Finding the runaway current of a fuse link from readings below it

The model

A link of length L and cross-section A occupies −L/2 ≤ x ≤ L/2 and carries an imposed current I, of density j = I/A. Its temperature rise θ(x, t) above the surroundings is uniform over each cross-section, and the pads hold θ = 0 at both ends. The resistivity is r₀(1 + aθ), with a > 0. The thermal conductivity k and the heat capacity per volume C are constant. The sides lose a power gθ per unit length, with constant g, which defines the healing length h = √(kA/g). These premises are taken to hold at every temperature, so the model contains no melting. The heat balance per volume is

C ∂θ/∂t = k ∂²θ/∂x² − (k/h²)θ + r₀j²(1 + aθ).   (1)

The data

Two tungsten fuse links, alike except in length, are described by this model. The readings are made up for the exercise and rounded as data are, so the inferred values belong to the model and are not properties of tungsten.

The cross-section is A = 0.1 µm². A calibration gives r₀ = 0.100 Ω µm and a = 0.00300 K⁻¹, with relative standard deviations of 1% and 2%. A current is switched on in a cold link, and the time constant τ of the last stage of the resistance's approach to its steady value is recorded. A prime marks the higher of two currents.

Link 1, L₁ = 4 µm:
τ = 31.4 ns at I = 10 mA; τ′ = 61.9 ns at I′ = 38 mA.

Link 2, L₂ = 20 µm:
τ = 133 ns at I = 5 mA; τ′ = 244 ns at I′ = 18 mA.

Each time constant has a relative standard deviation σ = 1%. All errors are independent and are carried to first order; currents and dimensions are taken as error-free. Find k, h, C and the runaway current of a third link, of length L₃ = 8 µm.

Step 1. The threshold

Predict first: the extra Joule heat and the heat loss both grow in proportion to θ. What happens when the first coefficient overtakes the second?

Take the weight φ = cos(πx/L), which is positive inside the link, and define the weighted mean Θ = ∫θφ dx / ∫φ dx. Multiply (1) by φ and integrate over the link. Two integrations by parts replace ∂²θ/∂x² by −(π/L)²θ, with no boundary terms because θ and φ vanish at the ends. Hence

C dΘ/dt = r₀j² − a r₀(j_c² − j²)Θ,   (2)

j_c² = [k/(a r₀)] [(π/L)² + 1/h²].   (3)

Starting from zero, Θ grows linearly at j = j_c and exponentially above it: this is the runaway. With s = j²/j_c², a steady state requires

Θ = s/[a(1 − s)].   (4)

At s = 1 there is no solution. For s > 1, (4) gives Θ < −1/a, which would make the resistivity negative somewhere.

Below the threshold, put q² = a r₀j²/k − 1/h², so that q² < (π/L)². Substitution shows that (1) has the steady solution

θ = [r₀j²/(kq²)] [cos(qx)/cos(qL/2) − 1].

For 0 < qL < π the last bracket is positive inside the link. For q² < 0 the cosines become hyperbolic, and that bracket and q² are both negative. As q → 0 the solution tends to r₀j²(L²/4 − x²)/(2k). In each case θ ≥ 0, so a steady state with positive resistivity exists if and only if j < j_c.

Step 2. Reading the threshold from below

Predict: does a link settle faster or slower as the current rises?

The departure from the steady state is symmetric in x, so it is a sum of modes cos(nπx/L) with odd n. By (1), each decays at the rate [k(nπ/L)² + k/h² − a r₀j²]/C, which is positive for j < j_c. The resistance follows the unweighted average of θ, and its last stage is set by the slowest mode, n = 1. Write u = I² and U = I_c², where I_c = Aj_c. Then

1/τ = b(U − u), with b = a r₀/(CA²).   (5)

Settling slows down, and the rate falls along a straight line in I² that reaches zero at the threshold. Two readings fix the line:

U = (τ′u′ − τu)/(τ′ − τ),   b = (1/τ − 1/τ′)/(u′ − u).   (6)

The data give I_c = 53.2 mA for link 1 and 26.1 mA for link 2.

Step 3. Separating end loss from side loss

Predict: can the time constants of one link determine both k and h?

They cannot, because k and h enter (5) through the single number U. With p = (π/L)², equation (3) reads U = K(p + 1/h²), where K = A²k/(a r₀). Two lengths give

K = (U₁ − U₂)/(p₁ − p₂),   h² = (U₁ − U₂)/(U₂p₁ − U₁p₂).   (7)

The results are k = K a r₀/A² = 109 W/(m K) and h = 2.47 µm.

Step 4. The error of the extrapolation

Predict: if the clock stretches every τ by the same factor, does I_c change?

The factor cancels from U in (6), so it does not. For separate errors, differentiation gives

δU = [ττ′(u′ − u)/(τ′ − τ)²] (δτ/τ − δτ′/τ′).

Insert τ = 1/[bU(1 − s)] and its primed counterpart, where s = u/U. The relative error e = δU/U becomes

e = G(δτ/τ − δτ′/τ′),   G = (1 − s)(1 − s′)/(s′ − s).   (8)

Its standard deviation is ε = √2 Gσ, and that of δI_c/I_c is ε/2. Here G₁ = 0.993 and G₂ = 1.15, so ε₁ = 1.4% and ε₂ = 1.6%. The critical currents are 53.2 ± 0.4 mA and 26.1 ± 0.2 mA.

Equations (4) and (8) tie precision to heating. Halving the higher current in link 1 would lower Θ from 348 K to 49 K, but would raise G₁ to 9.1.

Step 5. The errors of the parameters

Predict: which pair of lengths determines h best, for given ε₁ and ε₂?

Differentiate (7) logarithmically and insert Uᵢ = K(pᵢ + 1/h²). With zᵢ = (πh/Lᵢ)²,

δK/K = (U₁e₁ − U₂e₂)/(U₁ − U₂),

δh/h = M(e₁ − e₂),   M = (1 + z₁)(1 + z₂)/[2(z₁ − z₂)].

M diverges as the lengths become equal. For L₁ < L₂ it exceeds 1/2 by (1 + 2z₂ + z₁z₂)/[2(z₁ − z₂)], and it approaches 1/2 when L₁ ≪ πh ≪ L₂. One link should therefore lose its heat mainly through the ends and the other mainly through the sides.

Our pair has M = 0.758. Since e₁ and e₂ are independent, the relative standard deviation of h is M√(ε₁² + ε₂²), and

h = 2.47 ± 0.04 µm.

That of K is √(U₁²ε₁² + U₂²ε₂²)/(U₁ − U₂) = 1.9%. Adding the relative errors of a and r₀ in quadrature gives

k = 109 ± 3 W/(m K).

Step 6. A check on the model

Predict: four readings serve three unknowns. What does the spare one test?

By (5), b must be the same for both links. From (6),

δb/b = (τ δτ′/τ′ − τ′ δτ/τ)/(τ′ − τ),

with standard deviation σ√(τ² + τ′²)/(τ′ − τ). The slopes are 11.68 ± 0.27 and 11.44 ± 0.29 mA⁻² ms⁻¹. They differ by less than the standard deviation of their difference, so the data pass the test. Use their arithmetic mean in C = a r₀/(bA²), and add its relative error in quadrature to those of a and r₀:

C = 2.60 ± 0.07 J/(cm³ K).

Step 7. The third link

Predict: may the errors of k and h be inserted in (3) as if they were independent?

They may not, because both contain e₁ and e₂. Return instead to the independent quantities U₁ and U₂. Since U is linear in p,

U₃ = wU₁ + (1 − w)U₂,   w = (p₃ − p₂)/(p₁ − p₂) = 0.219.

The calibration values a and r₀ have dropped out, and their errors with them. The relative standard deviation of the critical current is

√[w²U₁²ε₁² + (1 − w)²U₂²ε₂²]/(2U₃) = 0.53%.

The model link of length 8 µm therefore runs away at I_c = 33.9 ± 0.2 mA, a critical current density of j_c = 3.39 × 10⁷ A/cm².

The squared current u = I² is varied in the figure, which shows the settling rate (5) for the three links, drawn as zero beyond each threshold U, where no steady state exists. The lines through the readings of links 1 and 2 are nearly parallel, as the model requires, and reach zero at U₁ = 2830 mA² and U₂ = 682 mA². The line predicted for link 3, with the mean value of b, lies between them and reaches zero at U₃ = 1150 mA².

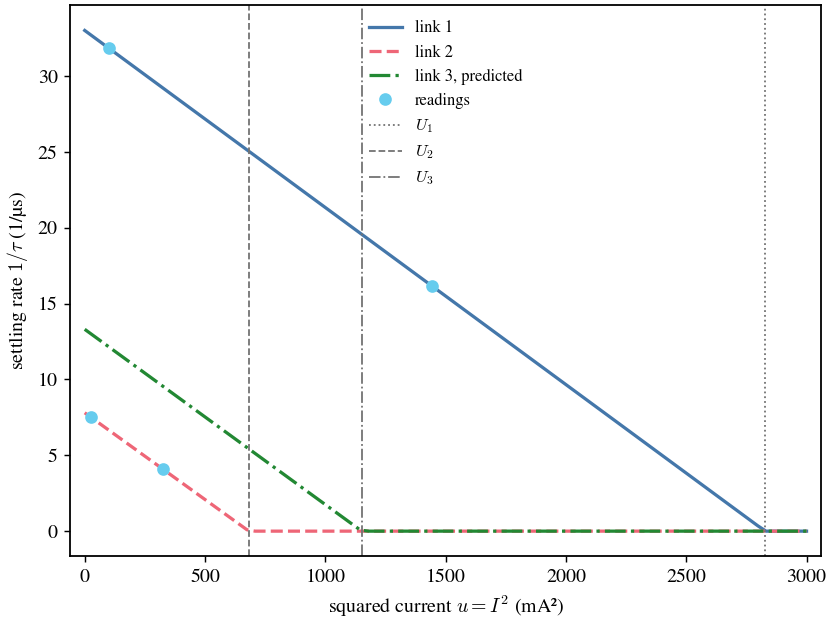

